# Appendix: Independent components of the spin Hall tensor

## A. Tensor, symmetry rules and result

An electric field $E_j$ in a uniform crystal drives a spin current

$$J^k_i=\sum_j\sigma^k_{ij}E_j ,$$

where $i$ is the direction of flow, $j$ the direction of the field and $k$ the direction of the transported spin. The operator of the spin current is $\hat J^k_i=\tfrac12\{\hat s_k,\hat v_i\}$, with spin $\hat s$ and velocity $\hat v$. The number of independent components, $N$, is the number of real constants left free in $\sigma^k_{ij}$ by the point group of the crystal.

**Spatial operations.** Flow and field are polar vectors, and spin is an axial vector. An orthogonal matrix $R$ therefore acts on the tensor as

$$(D(R)\sigma)^k_{ij}=\det(R)\sum_{k'i'j'}R_{kk'}R_{ii'}R_{jj'}\,\sigma^{k'}_{i'j'} .$$

For the inversion, $R=-1$, the determinant gives $-1$ and the three matrices give $(-1)^3$. The tensor is thus even under inversion. Put $\bar R=\det(R)\,R$, which is a proper rotation for every $R$. Since $\det(R)^3=\det(R)$,

$$D(R)=\bar R\otimes\bar R\otimes\bar R .$$

A mirror plane acts as the twofold rotation about its normal, and every improper operation acts as its proper partner. The rotations $\bar R$ form the proper rotation group of the Laue class, which is the point group completed by the inversion. All point groups of one Laue class therefore leave the same tensor.

**Time reversal.** Let the crystal be described by independent electrons with states $|n\rangle$ and energies $E_n$, and let its static linear response have the form

$$\sigma^k_{ij}=\sum_{nm}W(E_n,E_m)\,M_{nm},\qquad M_{nm}=\langle n|\hat J^k_i|m\rangle\langle m|\hat v_j|n\rangle .$$

Charge, volume, occupation and level broadening are contained in $W$. The response is real for Hermitian operators if $W(E_m,E_n)=W(E_n,E_m)^*$. With $W=a+ib$ and $M_{mn}=M_{nm}^*$, the sum becomes

$$\sigma=\sum_{nm}a_{nm}\,\mathrm{Re}\,M_{nm}-\sum_{nm}b_{nm}\,\mathrm{Im}\,M_{nm} .$$

Time reversal $\Theta$ is antiunitary. An operator with $\Theta\hat O\Theta^{-1}=\tau\hat O$ and $\tau=\pm1$ obeys $\langle\Theta n|\hat O|\Theta m\rangle=\tau\langle n|\hat O|m\rangle^*$. The velocity has $\tau=-1$. The spin current is a product of two odd quantities and has $\tau=+1$. The time-reversed crystal has the states $|\Theta n\rangle$ at the same energies, so that

$$M_{nm}\to -M_{nm}^* .$$

The sum over $\mathrm{Re}\,M$ changes sign and is the time-odd part $\sigma_{\rm odd}$. The sum over $\mathrm{Im}\,M$ keeps its sign and is the time-even part $\sigma_{\rm even}$.

A primed operation $R'$ is the spatial operation $R$ combined with $\Theta$. If it is a symmetry of the crystal, then

$$D(R)\,\sigma_{\rm even}=\sigma_{\rm even},\qquad D(R)\,\sigma_{\rm odd}=-\sigma_{\rm odd} .$$

An unprimed operation leaves both parts unchanged. In a nonmagnetic crystal $\Theta$ itself is a symmetry, which gives $\sigma_{\rm odd}=-\sigma_{\rm odd}=0$. The whole tensor is then time-even. In a magnet the time-even part is fixed by the Laue class that remains when all primes are deleted.

**Result.** The time-even tensor has the following numbers of independent components. $C_n$ is the group of rotations about one $n$-fold axis, $D_n$ adds $n$ twofold axes perpendicular to it, and $T$ and $O$ are the rotation groups of the tetrahedron and the cube.

| Laue class | Rotation group | $N$ |
|---|---|---|
| $\bar1$ | $C_1$ | 27 |
| $2/m$ | $C_2$ | 13 |
| $mmm$ | $D_2$ | 6 |
| $\bar3$ | $C_3$ | 9 |
| $\bar3m$ | $D_3$ | 4 |
| $4/m$ | $C_4$ | 7 |
| $4/mmm$ | $D_4$ | 3 |
| $6/m$ | $C_6$ | 7 |
| $6/mmm$ | $D_6$ | 3 |
| $m\bar3$ | $T$ | 2 |
| $m\bar3m$ | $O$ | 1 |

The model system below is a nonmagnetic single-crystal metal line with the hexagonal close-packed (hcp) structure. Its space group is $P6_3/mmc$ and its point group is $6/mmm$. The fractional translations in the space group do not act on a uniform response, so the sixfold screw axis counts as a sixfold rotation. The line has three independent spin Hall components.

## B. First derivation: trace of the projector

**The projector.** Let $G$ be the finite rotation group of the Laue class, with $|G|$ elements, and define

$$P=\frac1{|G|}\sum_{g\in G}D(g) .$$

Multiplication by a fixed element $h$ permutes the elements of $G$, so $D(h)P=P$. Averaging this relation over $h$ gives $P^2=P$. Every tensor $P\sigma$ is invariant under $G$, and every invariant tensor satisfies $P\sigma=\sigma$. Hence $P$ projects onto the space of allowed tensors.

The eigenvalues of a projector are 0 and 1, and its trace is the dimension of the space onto which it projects. The trace of a Kronecker product is the product of the traces. Therefore

$$N=\mathrm{tr}\,P=\frac1{|G|}\sum_{g\in G}\chi(g)^3,\qquad \chi(g)=1+2\cos\theta_g ,$$

where $\theta_g$ is the angle of the rotation $g$ and $\chi$ is the trace of its three-dimensional matrix.

**The characters.** Crystal rotations need five values:

| Rotation | $\theta$ | $\chi$ | $\chi^3$ |
|---|---|---|---|
| identity | $0$ | $3$ | $3^3$ |
| twofold | $\pi$ | $-1$ | $-1$ |
| threefold | $\pm2\pi/3$ | $0$ | $0$ |
| fourfold | $\pm\pi/2$ | $1$ | $1$ |
| sixfold | $\pm\pi/3$ | $2$ | $2^3$ |

**One axis.** The trivial group gives $N(C_1)=3^3$, which is 27. The group $C_2$ holds the identity and one twofold rotation, so

$$N(C_2)=\frac{3^3+(-1)^3}{2},$$

which is 13. The threefold rotations contribute nothing, and

$$N(C_3)=\frac{3^3}{3}=9 .$$

The group $C_4$ holds two fourfold rotations and one twofold rotation:

$$N(C_4)=\frac{3^3+2\cdot1^3+(-1)^3}{4}=7 .$$

The group $C_6$ holds two sixfold, two threefold and one twofold rotation:

$$N(C_6)=\frac{3^3+2\cdot2^3+2\cdot0^3+(-1)^3}{6}=7 .$$

**One main axis with perpendicular twofold axes.** The group $D_n$ contains the $n$ rotations of $C_n$, whose cubed characters add up to $nN(C_n)$. It also contains $n$ twofold rotations about perpendicular axes, each of which contributes $-1$. With $2n$ elements in all,

$$N(D_n)=\frac{nN(C_n)-n}{2n}=\frac{N(C_n)-1}{2} .$$

This gives $N(D_2)=6$, $N(D_3)=4$, $N(D_4)=3$ and $N(D_6)=3$.

**Cubic classes.** The group $T$ consists of the identity, eight threefold rotations and three twofold rotations:

$$N(T)=\frac{3^3+8\cdot0^3+3(-1)^3}{1+8+3}=2 .$$

The group $O$ adds six fourfold rotations and six twofold rotations about face diagonals:

$$N(O)=\frac{3^3+8\cdot0^3+3(-1)^3+6\cdot1^3+6(-1)^3}{1+8+3+6+6}=1 .$$

All entries of the table in Section A are now obtained.

**Time-odd part of a magnet.** Let $\mathcal G$ be the magnetic point group, with $\delta(g)=-1$ for a primed operation and $\delta(g)=+1$ for an unprimed one. The signs $\delta$ multiply in the same way as the operations, so the averaged operator with $\delta(g)D(g)$ in place of $D(g)$ is again a projector. It projects onto the allowed time-odd tensors, and

$$N_{\rm odd}=\frac1{|\mathcal G|}\sum_{g\in\mathcal G}\delta(g)\,\chi(\bar R_g)^3 .$$

If the primed inversion belongs to $\mathcal G$, multiplication by it pairs operations with equal $\bar R$ and opposite $\delta$. The sum then vanishes, and such a magnet has no time-odd part.

As an example, give the hcp model a uniform magnetic moment along its sixfold axis. Rotations about this axis preserve the moment. Twofold rotations about perpendicular axes reverse it and become symmetries when combined with $\Theta$. The inversion preserves the moment, because the moment is axial. The group is $6/mm'm'$, and the average over rotations suffices:

$$N_{\rm odd}=\frac{3^3+2\cdot2^3+2\cdot0^3+(-1)^3-6(-1)^3}{2\cdot6}=4 .$$

The time-even part keeps the three components of $6/mmm$.

## C. Second derivation: explicit construction of the invariants

**A trilinear form.** The tensor is equivalent to the real function

$$F(\mathbf s,\mathbf u,\mathbf w)=\sum_{kij}\sigma^k_{ij}\,s_k u_i w_j$$

of three real vectors. Here $\mathbf s$ stands for the spin, $\mathbf u$ for the flow and $\mathbf w$ for the field. The tensor is invariant under a rotation $R$ if and only if

$$F(R\mathbf s,R\mathbf u,R\mathbf w)=F(\mathbf s,\mathbf u,\mathbf w) .$$

The task is to write down all functions with this property. No group average is needed, since invariance under the generators of a group implies invariance under all its elements.

**One axis.** Let the main axis be $z$, and replace $s_x$ and $s_y$ by $s_\pm=s_x\pm is_y$, likewise for $\mathbf u$ and $\mathbf w$. A rotation by $\theta$ about $z$ multiplies $s_\pm$ by $e^{\pm i\theta}$ and leaves $s_z$ unchanged. The form $F$ is a sum of monomials such as $s_+u_-w_z$ with complex coefficients. Give each monomial the weight

$$q=(\text{number of plus signs})-(\text{number of minus signs}) .$$

The rotation by $2\pi/n$ multiplies the monomial by $e^{2\pi iq/n}$. A monomial is allowed if and only if $q$ is a multiple of $n$. The monomials are counted by their content:

| $q$ | Content | Number |
|---|---|---|
| $0$ | $zzz$; orderings of $+,-,z$ | $1+6=7$ |
| $+1$ | orderings of $+,z,z$; of $+,+,-$ | $3+3=6$ |
| $+2$ | orderings of $+,+,z$ | $3$ |
| $+3$ | $+++$ | $1$ |

Negative weights have the same numbers as positive ones. Complex conjugation exchanges plus and minus signs. Because $F$ is real, the coefficients of two conjugate monomials are complex conjugates of each other. Such a pair carries two real constants, and the self-conjugate monomial $s_zu_zw_z$ carries one. The number of real constants thus equals the number of allowed monomials:

- $C_1$ allows every weight, with $7+2(6+3+1)$ monomials, which is 27.
- $C_2$ allows $q=0,\pm2$, with $7+2\cdot3$ monomials, which is 13.
- $C_3$ allows $q=0,\pm3$, which gives $7+2\cdot1=9$.
- $C_4$ and $C_6$ allow $q=0$, which gives 7, because no weight exceeds 3 in magnitude.

**A perpendicular twofold axis.** Let this axis be $x$. The rotation maps $s_\pm\to s_\mp$ and $s_z\to-s_z$. It therefore turns a monomial with $n_z$ factors of type $z$ into $(-1)^{n_z}$ times its conjugate. If $\gamma$ is the coefficient of a monomial, that of its conjugate is $\gamma^*$ by reality and $(-1)^{n_z}\gamma$ by the twofold axis. Hence $\gamma$ is real for even $n_z$ and imaginary for odd $n_z$. Each conjugate pair retains one real constant. The monomial $s_zu_zw_z$ changes sign and is forbidden. The count for $D_n$ is the number of conjugate pairs, $(N(C_n)-1)/2$, which gives 6, 4, 3 and 3 for $n=2,3,4,6$.

**The hcp tensor.** For $D_6$ the surviving monomials have $q=0$ and $n_z=1$, with imaginary coefficients. For the pair $s_zu_+w_-$ and $s_zu_-w_+$ with coefficients $\pm ig$ and real $g$,

$$ig\,s_z(u_+w_--u_-w_+)=2g\,s_z(u_xw_y-u_yw_x) .$$

The two other pairs follow by permuting the vectors. The complete form is

$$F=A\,s_z(u_xw_y-u_yw_x)+B\,u_z(w_xs_y-w_ys_x)+C\,w_z(s_xu_y-s_yu_x) .$$

Reading off the coefficients gives the six nonzero elements:

$$\sigma^z_{xy}=-\sigma^z_{yx}=A,\qquad \sigma^y_{zx}=-\sigma^x_{zy}=B,\qquad \sigma^x_{yz}=-\sigma^y_{xz}=C .$$

In $A$ the spin lies along the sixfold axis, in $B$ the flow does, and in $C$ the field does. The form contains $q=0$ alone and is invariant under a rotation by any angle about $z$. For the same reason $4/mmm$ has the same tensor. In an hcp film whose sixfold axis is the film normal, the constant $B$ governs spin flow along the normal for every direction of the line in the film plane.

**A tilted axis.** The difference between $B$ and $C$ appears when the sixfold axis tilts away from the film normal by an angle $\alpha$ towards the line. Keep the crystal axes and let the spin direction be $\mathbf s=(0,1,0)$. The film normal and the line direction are then

$$\mathbf u=(\sin\alpha,0,\cos\alpha),\qquad \mathbf w=(\cos\alpha,0,-\sin\alpha) .$$

Insertion into $F$ gives the effective spin Hall conductivity

$$\sigma_{\rm eff}(\alpha)=B\cos^2\alpha+C\sin^2\alpha .$$

Let spin currents be multiplied by $2e/\hbar$, with $e$ the elementary charge, so that the tensor has the unit of a charge conductivity. For the model line, assume $B=$ 20000 S/m, $C=$ 12000 S/m and a tilt of 0.5 rad. The effective value is 1.82 × 10⁴ S/m.

The tilt angle $\alpha$ is varied from 0 to $\pi/2$ in the plot of $\sigma_{\rm eff}$, with $B=$ 20000 S/m and $C=$ 12000 S/m held fixed. The curve falls steadily from $B$, where the sixfold axis lies along the film normal, to $C$, where it lies along the line. At the assumed tilt of 0.5 rad the effective value is still closer to $B$ than to $C$.

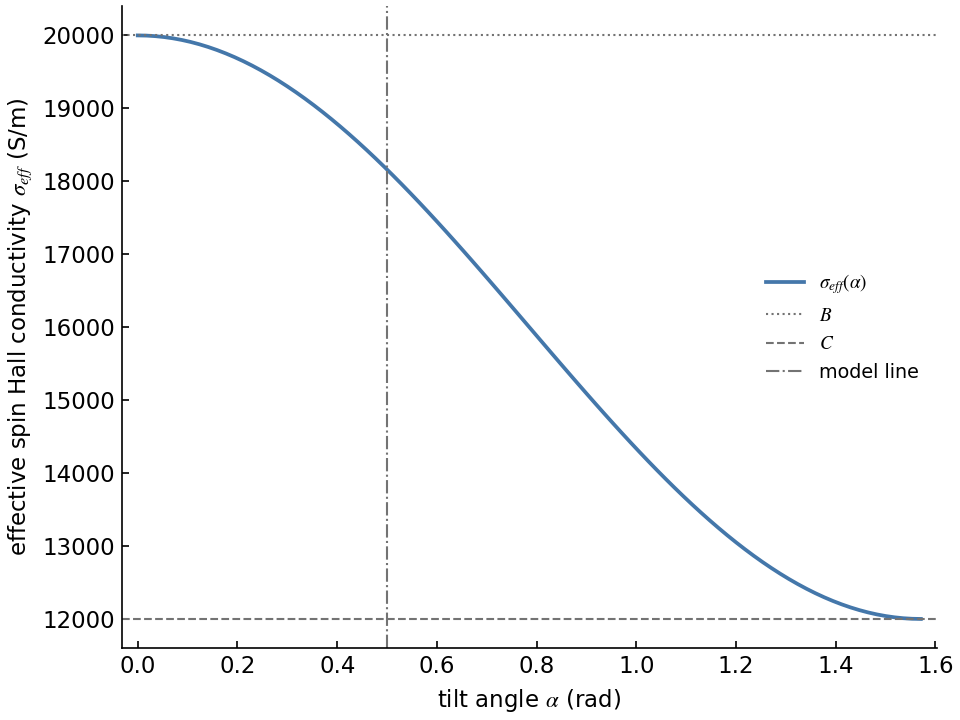

**The trigonal tensor.** For $D_3$ the weights $q=\pm3$ are allowed as well. Their monomials have $n_z=0$ and a real coefficient, which adds

$$F_3=K\,\mathrm{Re}(s_+u_+w_+)=K(s_xu_xw_x-s_xu_yw_y-s_yu_xw_y-s_yu_yw_x) .$$

The class $\bar3m$ thus has the constants $A$, $B$, $C$ and $K$, with

$$\sigma^x_{xx}=-\sigma^x_{yy}=-\sigma^y_{xy}=-\sigma^y_{yx}=K .$$

A sixfold axis forbids $K$, because it multiplies $s_+u_+w_+$ by $e^{i\pi}=-1$.

**Orthorhombic and cubic tensors.** Here Cartesian indices are simpler. The twofold rotation about $z$ requires an even total number of indices $x$ and $y$. The rotations about $x$ and $y$ give the corresponding conditions for the other two pairs. The numbers of indices $x$, $y$ and $z$ then have equal parity, and their sum is 3. Each index occurs once, which leaves the six elements of $mmm$.

The group $T$ adds the threefold rotation $x\to y\to z\to x$. It joins the six elements into two cycles:

$$\sigma^x_{yz}=\sigma^y_{zx}=\sigma^z_{xy}=p,\qquad \sigma^x_{zy}=\sigma^z_{yx}=\sigma^y_{xz}=r .$$

These are the two constants of $m\bar3$. The group $O$ adds the fourfold rotation $x\to y$, $y\to-x$, which demands $\sigma^z_{xy}=-\sigma^z_{yx}$ and hence $r=-p$. The one constant of $m\bar3m$ multiplies the antisymmetric symbol:

$$\sigma^k_{ij}=p\,\varepsilon_{ijk},\qquad F=p\,\mathbf s\cdot(\mathbf u\times\mathbf w) .$$

The hcp tensor takes this form when $A=B=C$.

**Time-odd part of a magnet.** In $6/mm'm'$ the sixfold rotation is unprimed and again leaves the seven monomials with $q=0$. The perpendicular twofold rotation is primed and must reverse the sign of $F_{\rm odd}$. This interchanges the two cases found above: $\gamma$ is now real for $n_z=1$, and $s_zu_zw_z$ is allowed. The result is

$$F_{\rm odd}=a_1s_zu_zw_z+a_2s_z(u_xw_x+u_yw_y)+a_3u_z(s_xw_x+s_yw_y)+a_4w_z(s_xu_x+s_yu_y) ,$$

with four constants, in agreement with the trace formula.

## D. What each route assumes

**Shared premises.** Both routes assume a linear response of a uniform crystal to a uniform static field. They take the spin current as flow of an axial spin vector, and they require the response to have the full point symmetry of the crystal. The separation into time-even and time-odd parts further assumes independent electrons and a weight $W$ that depends on the energies and is the same function for the crystal and its time-reversed partner. In a nonmagnetic crystal this premise removes the time-odd part. The counts concern constants permitted by symmetry, and they do not determine the values of these constants.

**The trace route.** This route assumes a finite group and a complete list of its rotation angles. It uses the group property to show that the average is a projector. It needs no coordinate axes, because a trace does not depend on the basis. It yields the number of constants without the tensor elements that carry them.

**The construction route.** This route assumes a set of generators and a choice of axes: $z$ along the main axis, $x$ along a perpendicular twofold axis, and the cube edges as axes in the cubic classes. It uses the reality of $\sigma^k_{ij}$ to count constants in the complex basis. It needs neither characters nor a sum over the group, and it applies equally to an axis of continuous rotation. It yields the tensor elements together with the number of independent constants.